# Contact fraction of a randomly rough elastic pad

## What I want to show

A rough elastic pad is pressed on a flat wafer at nominal pressure $p$ over the nominal area $A_0$. Persson's closure, stated below as a premise, gives the area $A$ in contact as

$$\frac{A}{A_0}=\operatorname{erf}\!\left(\frac{\sqrt2\,p}{E^*g}\right),\qquad \frac{A}{A_0}\simeq\sqrt{\frac{8}{\pi}}\,\frac{p}{E^*g}\quad\text{for } p\ll E^*g .$$

Here $g$ is the rms magnitude of the full two-dimensional gradient of the pad height $h(x,y)$:

$$g^2=\langle|\nabla h|^2\rangle=\langle h_x^2\rangle+\langle h_y^2\rangle .$$

For isotropic roughness the two terms are equal. If I have the rms slope $g_x$ along a straight profile, I must therefore insert $g=g_x\sqrt2$.

The contact modulus combines pad (index 1) and wafer (index 2):

$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$

Contact pressure $\sigma$ is positive in compression.

## Premises

1. Pad and wafer are isotropic, linear elastic half-spaces. Slopes are small, and the interface carries neither friction nor adhesion.
2. The height $h$ is a stationary, isotropic Gaussian random field with zero mean. Its power spectrum $\psi(q)$ is normalised by $\langle h^2\rangle=\int\psi(q)\,d^2q$, and $\int q^2\psi(q)\,d^2q$ is finite.
3. Persson's closure: I add the roughness in order of increasing wavenumber. At points that are in contact, each addition changes the pressure with the same statistics as it would in complete contact.
4. Points out of contact carry no pressure.

The third premise is the statistical approximation of the derivation. The others define the mechanical problem.

## Step 1: pressure that flattens one wave

I take one half-space $z\ge0$ with modulus $E$ and Poisson ratio $\nu$, and load its surface with the pressure $s\cos qx$. In plane strain I try the Airy function

$$\Phi=\frac{s}{q^2}(1+qz)e^{-qz}\cos qx .$$

The function $e^{-qz}\cos qx$ is harmonic, and $z$ times a harmonic function is biharmonic. So $\Phi$ is biharmonic, and its stresses satisfy both equilibrium and compatibility. With tension positive for the tensor components $\tau_{ij}$,

$$\tau_{zz}=\partial_x^2\Phi=-s(1+qz)e^{-qz}\cos qx,$$

$$\tau_{xx}=\partial_z^2\Phi=-s(1-qz)e^{-qz}\cos qx,$$

$$\tau_{xz}=-\partial_x\partial_z\Phi=-s\,qz\,e^{-qz}\sin qx .$$

At $z=0$ the shear vanishes and the normal stress is $-s\cos qx$, as required. Hooke's law in plane strain gives

$$\varepsilon_{zz}=\frac{(1-\nu^2)\tau_{zz}-\nu(1+\nu)\tau_{xx}}{E}
=-\frac{s(1+\nu)}{E}\,(1-2\nu+qz)\,e^{-qz}\cos qx .$$

The displacement vanishes deep in the body, so the inward surface displacement is

$$u(x)=-\int_0^\infty\varepsilon_{zz}\,dz=\frac{s(1+\nu)}{E}\,\frac{(1-2\nu)+1}{q}\cos qx=\frac{2(1-\nu^2)}{E\,q}\,s\cos qx .$$

Now I press the two bodies together. Let the pad height, measured towards the wafer, be $h=a\cos qx$. In complete contact the gap is closed everywhere, so the varying parts of the inward displacements satisfy $u_1+u_2=h$. Both bodies feel the same pressure, hence

$$a=\frac{2}{q}\left(\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}\right)s=\frac{2}{qE^*}\,s,
\qquad s=\frac{E^*q}{2}\,a .$$

A uniform pressure $p$ leaves flat surfaces flat, so it adds to this result without changing it. By isotropy the same factor $E^*q/2$ holds for a wavevector in any direction in the surface.

## Step 2: pressure variance in complete contact

Linearity lets me superpose the waves. Each Fourier component of the pressure is $E^*q/2$ times the corresponding component of $h$. The variance of the pressure about $p$ is therefore

$$v_g=\int\left(\frac{E^*q}{2}\right)^2\psi(q)\,d^2q=\frac{E^{*2}}4\int q^2\psi(q)\,d^2q .$$

The gradient multiplies each component of $h$ by $i\mathbf q$, so $g^2=\int q^2\psi(q)\,d^2q$. This gives

$$v_g=\frac{E^{*2}g^2}{4}.$$

The spectrum thus enters $v_g$ through $g$ alone.

## Step 3: evolution of the pressure distribution

I start with smooth surfaces and add shells of increasing $q$. Let $v$ be the variance accumulated so far; it runs from 0 to $v_g$. Let $P(\sigma,v)\,d\sigma$ be the fraction of the nominal area that is in contact with pressure between $\sigma$ and $\sigma+d\sigma$.

In complete contact a thin shell changes the pressure at a point by a Gaussian amount $\delta$ with mean zero and variance $dv$. Different shells of a stationary Gaussian field are independent, so $\delta$ does not depend on the pressure already present. Then

$$P(\sigma,v+dv)=\langle P(\sigma-\delta,v)\rangle
=P-\langle\delta\rangle\,\partial_\sigma P+\tfrac12\langle\delta^2\rangle\,\partial_\sigma^2P+O(dv^2).$$

The linear term vanishes, and the limit $dv\to0$ yields

$$\frac{\partial P}{\partial v}=\frac12\frac{\partial^2P}{\partial\sigma^2}.$$

By the third premise I use this equation for $\sigma>0$ in partial contact too. Smooth surfaces carry the uniform pressure $p$, so the initial condition is $P(\sigma,0)=\delta_{\rm D}(\sigma-p)$, with $\delta_{\rm D}$ the Dirac delta function.

## Step 4: force balance fixes the boundary condition

Without adhesion the contact pressures are not negative, so I need a condition at $\sigma=0$. The whole load is carried by the contact, which requires at every $v$

$$\int_0^\infty\sigma P(\sigma,v)\,d\sigma=p .$$

I differentiate with respect to $v$, insert the diffusion equation and integrate by parts. For $P$ that is smooth at $\sigma=0$ and decays rapidly at large $\sigma$,

$$0=\frac12\int_0^\infty\sigma\,\partial_\sigma^2P\,d\sigma
=\frac12\Big[\sigma\,\partial_\sigma P-P\Big]_0^\infty=\frac12P(0,v).$$

Hence $P(0,v)=0$. The boundary is absorbing: area that reaches zero pressure leaves the contact population.

## Step 5: solution by an image

A Gaussian of variance $v$ centred at $p$ solves the diffusion equation with the required initial condition. I subtract an equal Gaussian centred at $-p$:

$$P(\sigma,v)=\frac{1}{\sqrt{2\pi v}}\left[e^{-(\sigma-p)^2/2v}-e^{-(\sigma+p)^2/2v}\right].$$

Both terms solve the linear equation, and they cancel at $\sigma=0$. The image starts outside the region $\sigma>0$, so it leaves the initial condition there unchanged.

The contact fraction is the integral of $P$ at $v=v_g$. With $t=(\sigma\mp p)/\sqrt{2v_g}$ in the two terms,

$$\frac{A}{A_0}=\frac1{\sqrt\pi}\int_{-p/\sqrt{2v_g}}^\infty e^{-t^2}dt-\frac1{\sqrt\pi}\int_{p/\sqrt{2v_g}}^\infty e^{-t^2}dt .$$

The first term is $\frac12[1+\operatorname{erf}(p/\sqrt{2v_g})]$ and the second is $\frac12[1-\operatorname{erf}(p/\sqrt{2v_g})]$. Their difference is

$$\frac A{A_0}=\operatorname{erf}\!\left(\frac p{\sqrt{2v_g}}\right).$$

Step 2 gives $\sqrt{2v_g}=E^*g/\sqrt2$, and therefore

$$\boxed{\frac A{A_0}=\operatorname{erf}\!\left(\frac{\sqrt2\,p}{E^*g}\right)}$$

The fraction rises from 0 at $p=0$ and tends to 1 as $p/(E^*g)\to\infty$. At fixed $p$ and $E^*$ it falls as $g$ grows, because the error function is increasing.

## Step 6: light load

Write $X=\sqrt2\,p/(E^*g)$. For real $t$ I have $1-t^2\le e^{-t^2}\le1$. Integrating from 0 to $X$ and multiplying by $2/\sqrt\pi$ gives

$$\frac{2X}{\sqrt\pi}\left(1-\frac{X^2}{3}\right)\le\operatorname{erf}X\le\frac{2X}{\sqrt\pi}.$$

The upper bound is the linear law,

$$\frac A{A_0}\simeq\frac{2\sqrt2}{\sqrt\pi}\,\frac p{E^*g}=\sqrt{\frac8\pi}\,\frac p{E^*g}.$$

It exceeds the error-function result by at most the fraction $X^2/3$ of the linear value.

The linear law is compared with the full error-function result, both plotted against the dimensionless load $p/(E^*g)$. The two merge at light load, but the linear law reaches complete contact at $p/(E^*g)=$ 0.63 and then exceeds it, while the error function bends over and stays below 1.

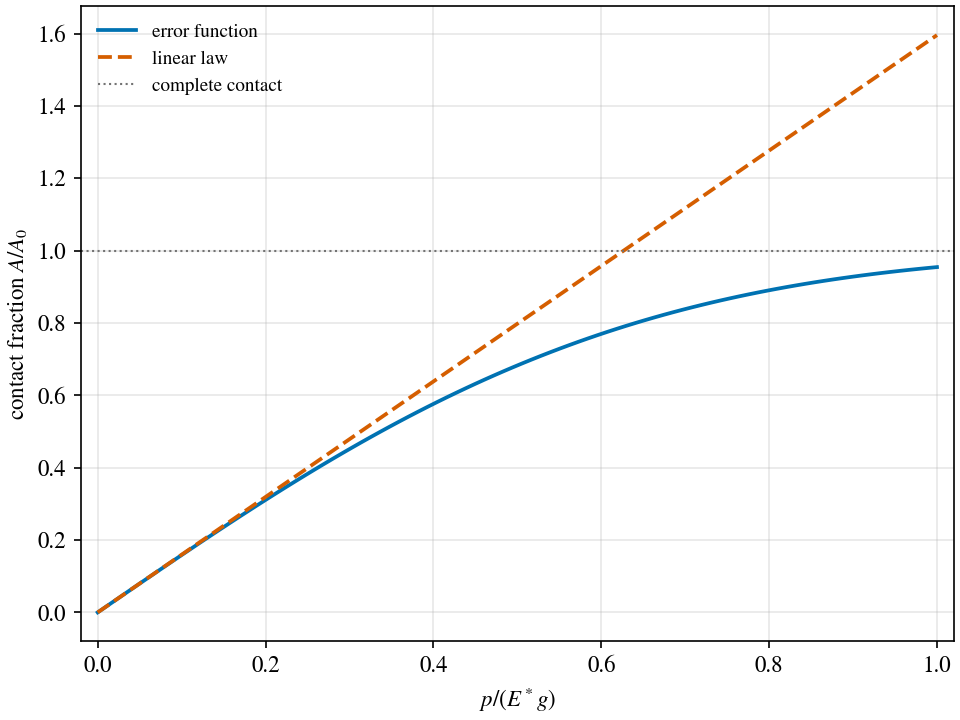

The mean pressure inside the contacts is the load divided by the contact area. At light load it becomes

$$\bar\sigma=\frac{pA_0}{A}\simeq\sqrt{\frac\pi8}\,E^*g ,$$

which does not contain $p$. More load produces more contact area at the same mean contact pressure.

## Step 7: what this implies for a removal law

Suppose that a point in contact is removed at the rate $\kappa U\sigma^m$, with sliding speed $U$, a constant $\kappa$ and an exponent $m\ge0$. For small $p$ the difference of the two Gaussians, expanded to first order in $p$, is

$$P(\sigma,v_g)\simeq\frac{2p\,\sigma}{v_g\sqrt{2\pi v_g}}\,e^{-\sigma^2/2v_g}.$$

Averaging the removal rate over the nominal area and substituting $y=\sigma^2/2v_g$ gives

$$\bar r=\kappa U\int_0^\infty\sigma^mP\,d\sigma
\simeq\kappa U\,p\,\frac{2}{\sqrt\pi}\,\Gamma\!\left(1+\frac m2\right)(2v_g)^{(m-1)/2}.$$

So the average rate is linear in $p$ at light load for each such $m$. The local exponent shows up in the dependence on slope, since $v_g\propto g^2$ makes $\bar r\propto g^{m-1}$.

I model glazing as a decrease of $g$ at fixed $p$, $E^*$, $\kappa$ and $U$. Three cases follow:

- For $m=0$ the rate follows the contact area, and glazing raises it.
- For $m=1$ the rate is $\kappa Up$, and glazing leaves it unchanged. Force balance gives this result at any load.
- For $m>1$ glazing lowers the rate.

A larger contact fraction therefore does not by itself imply faster removal.

## Numerical illustration: glazed pad on tungsten

I take a glazed pad with rms gradient $g=$ 0.05 at a nominal pressure of 20 kPa. For the pad I use an assumed Young's modulus of 300 MPa and an assumed Poisson ratio of 0.3.

For tungsten I use the room-temperature compiled values listed by D. N. Blaschke: $C_{11}=$ 522.39 GPa, $C_{12}=$ 204.37 GPa and $C_{44}=$ 160.58 GPa. I model the metal as an isotropic half-space with the Voigt moduli

$$B=C_{12}+\frac{C_{11}-C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}}{5}+\frac{3}{5}\,C_{44},$$

where $B$ is the bulk modulus and $G$ the shear modulus. The isotropic relations $E_2=9BG/(3B+G)$ and $\nu_2=(3B-2G)/[2(3B+G)]$ then give

$$\frac{E_2}{1-\nu_2^2}=\frac{4G(3B+G)}{3B+4G},$$

which is 444 GPa. The corresponding pad value $E_1/(1-\nu_1^2)$ is 330 MPa. Adding the two compliances gives $E^*=$ 329 MPa. Tungsten contributes 0.074 percent of the total compliance, so the pad sets the contact modulus in this model.

The argument of the error function is

$$X=\frac{\sqrt2\,p}{E^*g},$$

with the value 0.00172. The contact fraction is $A/A_0=$ 0.194 percent. The linear law gives 0.194 percent, and the bound of Step 6 limits its relative excess to 9.8 × 10⁻⁷.

The mean pressure in the contacts, $pA_0/A$, is 10.3 MPa, which is 516 times the nominal pressure. These contact results belong to the model pad, since they rest on its assumed elastic constants.